Hi Ineke,

Your two cells need different numbers of half turns. To choose, look at the top row, where the grey ribbon is the ideal helix at its free pitch $p$, and count its crossings between the left wall and the dashed line. That count is the number of half turns with the lower twist energy.

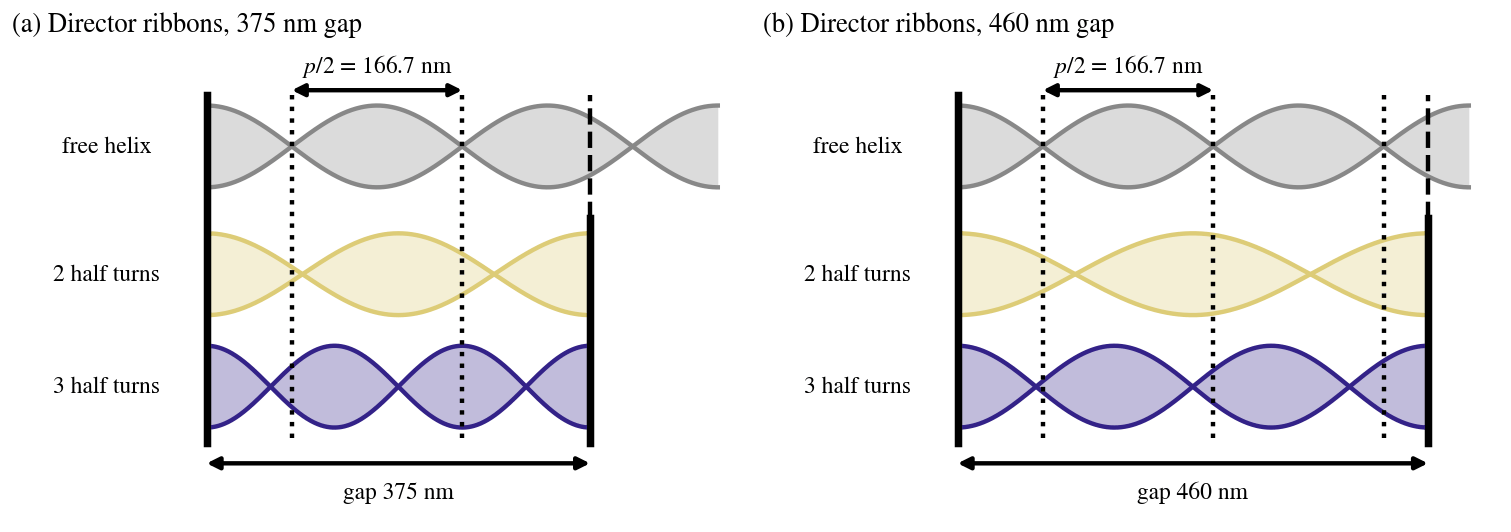

This works because both walls hold the director along the same axis, so only whole half turns fit. The grey crossings sit at 0.5, 1.5 and 2.5 free half turns, exactly where the nearest whole number changes. The switch between your two options therefore comes at a gap of $2.5\times166.7\approx417$ nm, where the right wall would stand on the third grey crossing.

The yellow and blue ribbons show the price. Compare their crossings with the dotted lines: the better state stays closer to them in each panel. Twist energy grows as the square of the mismatch in turns, so at 375 nm the wrong choice costs $(0.75/0.25)^2=9$ times as much as the right one.

If you can still choose the spacers, keep well away from 417 nm. There the two states cost the same, and small thickness variations could leave you with domains of both.

Best,
Tomasi